QUESTION

An SiO₂ gate oxide of thickness t = 100 ± 2 nm belongs to a model power transistor intended for a satellite. A test structure with this oxide is irradiated with the gate positive and an oxide voltage of 10 V. After each dose two quantities are read: the shift ΔVot of the gate voltage due to trapped oxide charge, and the charge per area Q that has passed through the gate lead since the start. All readings were made for this exercise and are rounded as data are. Doses are cumulative and refer to the oxide; 1 Gy = 1 J/kg.

Dose D (Gy) | ΔVot (mV) | Q (nC/cm²)
50 | −138 | 39.4
100 | −266 | 77.0
150 | −409 | 117.1
200 | −537 | 154.8

A second structure has an oxide of 50 ± 1 nm, made in the same way and irradiated at an oxide voltage of 5 V. At 200 Gy it gives ΔVot = −133 mV and Q = 78.1 nC/cm².

Each voltage reading has a standard error of 5 mV and each charge reading one of 1.0 nC/cm², rounding included. These errors are independent. The dose scale, common to all readings, has a relative standard error of 4 %. The two thickness errors are independent of each other and of the rest.

The model oxide has an assumed density ρm = 2.2 g/cm³, an assumed mean energy w = 17 eV per electron-hole pair and an assumed relative permittivity εr = 3.9. These three are treated as fixed.

(a) Derive the dependence of ΔVot and Q on dose and thickness.
(b) Find the slopes of both quantities against dose.
(c) Infer the escape yield fy and the trapping fraction ft.
(d) Carry the errors through, including the correlation of fy and ft.
(e) Test the power of thickness with the second structure.
(f) Find the dose at which the shift of the first oxide reaches −300 mV, with its error.

SOLUTION

Premises and conventions

The coordinate x runs from the gate (x = 0) to the silicon (x = t). The elementary charge is q > 0, and ε = εr ε₀. Of the pairs generated, a fraction fy escapes initial recombination. Escaped electrons leave through the gate. Escaped holes drift to the silicon interface, where a fraction ft is trapped and stays until the readings end; the other holes enter the silicon. Generation is uniform in the oxide, and fy and ft do not depend on dose. Both structures share the same fy and ft at equal oxide field.

The shift is read at a fixed silicon surface potential at which the interface traps carry no net charge. Charge in transit is taken as too small to alter the field, and no carriers are injected from the electrodes.

(a) The two laws [6 marks]

Pair generation. Energy ρm D is deposited per volume, so the number of pairs per volume and dose is

g = ρm/w = 8.08 × 10¹⁴ cm⁻³ Gy⁻¹.

Per area, g fy D t holes escape, and the trapped number is

Not = g fy ft D t.

This is the first factor of thickness: a thicker oxide generates more charge per area.

Lever arm. Let the oxide hold a charge density ρ(x), and let E be the field component towards the silicon. Gauss's law gives dE/dx = ρ/ε. At fixed surface potential the silicon charge is fixed, and so is the field Es at the silicon boundary, taken beyond all the oxide charge. Hence

E(x) = Es − (1/ε) ∫ₓᵗ ρ(y) dy.

Integrating over the oxide and exchanging the order of integration gives the oxide voltage

Vox = Es t − (1/ε) ∫₀ᵗ x ρ(x) dx.

The second term is the change of gate voltage caused by the oxide charge:

ΔVot = −(1/ε) ∫₀ᵗ x ρ(x) dx.

For a sheet q Not at the silicon interface the integral is q Not t. This supplies the second factor of thickness, and

ΔVot = −q g fy ft D t²/ε.   (1)

The minus sign states that trapped positive charge lowers the gate voltage needed for a given silicon surface potential.

During irradiation the oxide voltage is held. With the trapped sheet at x = t, the field at x < t is uniform and equals Vox/t. The sheet therefore leaves the field in which pairs separate unchanged, which agrees with the premise of a constant fy.

Charge in the gate lead. For plane electrodes at fixed voltage, the Shockley-Ramo theorem states that a charge q displaced by s along the field drives a charge q s/t through the circuit. The electron of a pair born at x moves a distance x to the gate, and the hole moves t − x to the silicon. Their currents add, because both the charges and the directions are opposite. The pair thus contributes

q [x + (t − x)]/t = q,

whether the hole is trapped at the interface or passes into the silicon. A pair that recombines ends with both carriers at the same place and contributes zero. Summing over the oxide gives

Q = q g fy D t.   (2)

Equation (2) contains fy without ft. Equation (1) contains their product. The two readings together therefore determine both parameters, whereas the shift alone leaves them unseparated.

(b) Slopes [3 marks]

Write Vi = −ΔVot,i for the positive magnitudes. Both laws are lines through the origin, V = b D and Q = c D. Minimising Σ(Vi − b Di)² with respect to b gives Σ Di (Vi − b Di) = 0, so

b = Σ Di Vi / Σ Di²,   c = Σ Di Qi / Σ Di².

Each estimate is a weighted sum of independent readings with weights Di/ΣDj². For a common reading error σV the variance of b is σV² Σ Di²/(Σ Dj²)², hence

σb = σV/√(Σ Di²),   σc = σQ/√(Σ Di²).

The data yield

b = 2.697 ± 0.018 mV/Gy,
c = 0.7759 ± 0.0037 nC cm⁻² Gy⁻¹.

The sums of squared residuals, divided by the reading variances, are 1.97 for the shift and 1.37 for the charge. Four readings less one fitted slope leave 3 degrees of freedom, for which the expected sum is 3. Both sums lie below it, so the residuals give no ground to reject the straight lines.

(c) Escape yield and trapping fraction [4 marks]

Let the true dose be κ times the stated dose. The best estimate is κ = 1, and its standard error is that of the dose scale. The slope per true dose is then b/κ or c/κ. Equation (2) gives

fy = c/(q g κ t).   (3)

Dividing (1) by (2) gives |ΔVot|/Q = ft t/ε, and therefore

ft = ε b/(t c).   (4)

The factor κ has cancelled, since both slopes were measured against the same doses. The numerical values are

fy = 0.600,   ft = 0.1200.

At 200 Gy the trapped number is Not = ε b D/(q t) = 1.16 × 10¹¹ cm⁻².

The assumed parameters enter differently. Equation (3) makes fy proportional to w/ρm, while ft contains neither. Equation (4) makes ft proportional to ε, while fy does not contain it. Both results belong to the model oxide with its assumed parameters.

(d) Errors [6 marks]

Let u denote a relative standard error. The inputs are

ub = 0.68 %,   uc = 0.47 %,   uκ = 4 %,   ut = 2.0 %.

The slopes b and c come from separate readings with independent errors. To first order, the logarithms of (3) and (4) give

δfy/fy = δc/c − δκ/κ − δt/t,
δft/ft = δb/b − δc/c − δt/t.

The coefficients, together with those of two combinations used below, are:

Source | fy | ft | fy ft | Dlim
b | 0 | +1 | +1 | −1
c | +1 | −1 | 0 | 0
κ | −1 | 0 | −1 | +1
t | −1 | −1 | −2 | 0

Squaring, averaging and using the independence of the four sources gives

u²(fy) = uc² + uκ² + ut²,
u²(ft) = ub² + uc² + ut².

The relative errors are 4.5 % and 2.2 %, so that

fy = 0.600 ± 0.027,
ft = 0.1200 ± 0.0026.

The dose scale supplies 79 % of the variance of fy. The thickness supplies 85 % of the variance of ft. More readings of the same precision reduce ub and uc but leave these two parts in place.

Correlation. The product of the two error expressions has the average

cov = ut² − uc².

Too large a thickness lowers both inferred parameters, which gives the positive term. Too large a charge slope raises fy and lowers ft, which gives the negative term. The correlation coefficient is

r = (ut² − uc²)/[u(fy) u(ft)] = 0.39.

This matters for the product that controls the shift. From (3) and (4),

fy ft = ε b/(q g κ t²),

u²(fy ft) = ub² + uκ² + 4 ut².

The relative error is 5.7 %. Adding u²(fy) and u²(ft) as if the parameters were independent would give 5.0 %, which is too small because the covariance is positive here. The factor 4 is the thickness-squared law at work: a relative thickness error enters the product twice.

Use of a capacitance. The ratio ε/t in (4) is the oxide capacitance per area, Cox. If Cox is measured directly, then ft = Cox b/c, and neither ε nor t is needed for ft. The term ut² in u²(ft) is then replaced by the squared relative error of Cox. If that error is independent of the thickness error, the covariance becomes −uc².

(e) The power of thickness [5 marks]

The oxide voltages were chosen so that both structures have the same field, 1.0 MV/cm. Let t′, V′ and Q′ be the thickness and the readings of the second structure at D = 200 Gy, and let Λ = ln(t/t′). Suppose that the shift varies as tᵖ and the collected charge as tˢ. With the fitted slopes of the first structure,

p = ln(b D/V′)/Λ,   s = ln(c D/Q′)/Λ.

The shift is the trapped charge times its lever arm divided by ε, and at fixed ft the trapped charge varies with thickness as Q does. The lever arm therefore varies with the power m = p − s.

The true dose is the same for both structures, so the dose-scale error cancels. Differentiating p, including the thicknesses in Λ, gives

δp = [δb/b − δV′/V′ − p (δt/t − δt′/t′)]/Λ.

Consequently

σp = √[ub² + (σV/V′)² + p²(ut² + ut′²)]/Λ.

The same step for s replaces the voltage terms by uc and σQ/Q′, and p by s. For m all four reading errors enter, while the thickness term is multiplied by m²:

σm = √[ub² + (σV/V′)² + uc² + (σQ/Q′)² + m²(ut² + ut′²)]/Λ.

Combining σp and σs as independent errors would be wrong, since both contain the same thickness errors. The results are

p = 2.02 ± 0.10   (total shift),
s = 0.99 ± 0.04   (generated charge),
m = 1.03 ± 0.07   (lever arm).

Each agrees within one standard error with the model values 2, 1 and 1. A shift proportional to the first power of thickness is more than five standard errors away.

The reading of the thinner oxide lies close to the line expected for a shift proportional to t² and far below the one for a shift proportional to t. Both lines are scaled from the fitted line of the first structure, which is plotted with its readings as the magnitude of the shift against dose. The thicknesses are 100 nm and 50 nm, and the oxide field is held at 1.0 MV/cm.

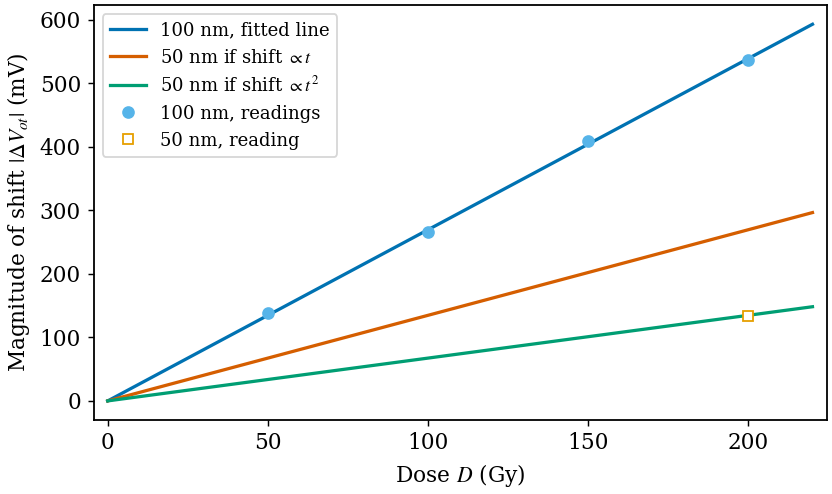

The exponent does not by itself locate the charge. If the same number Not were spread uniformly over the oxide, the integral in (a) would be q Not t/2. The shift would be halved, yet it would still vary as t². The position at the silicon interface therefore remains a premise of the inferred ft.

(f) Dose for a stated shift [3 marks]

Let Vlim = 300 mV be the magnitude of the allowed shift. Equation (1) gives the true dose

Dlim = ε Vlim/(q g fy ft t²).

Inserting the product fy ft from (d) reduces this to

Dlim = κ Vlim/b = 111 Gy.

The thickness and all three assumed parameters have cancelled, because the same oxide supplied the slope. The error is

u(Dlim) = √(ub² + uκ²) = 4.1 %,

or ± 4.5 Gy. Treating fy ft and t as independent would give √[u²(fy ft) + 4 ut²] = 7.0 %. That larger value counts thickness errors which in fact cancel.

The dose lies inside the measured range, so the result is an interpolation. It holds for the oxide field of the test and for the stated premises on yield, trapping and retention of charge.

For another thickness t″ at the same field, with the same fy and ft, equation (1) gives Dlim(t″) = Dlim(t) (t/t″)². The thickness errors then no longer cancel: with independent errors they add 4(ut² + ut″²) to the squared relative error. Halving the thickness raises the dose for the same shift by a factor of 4.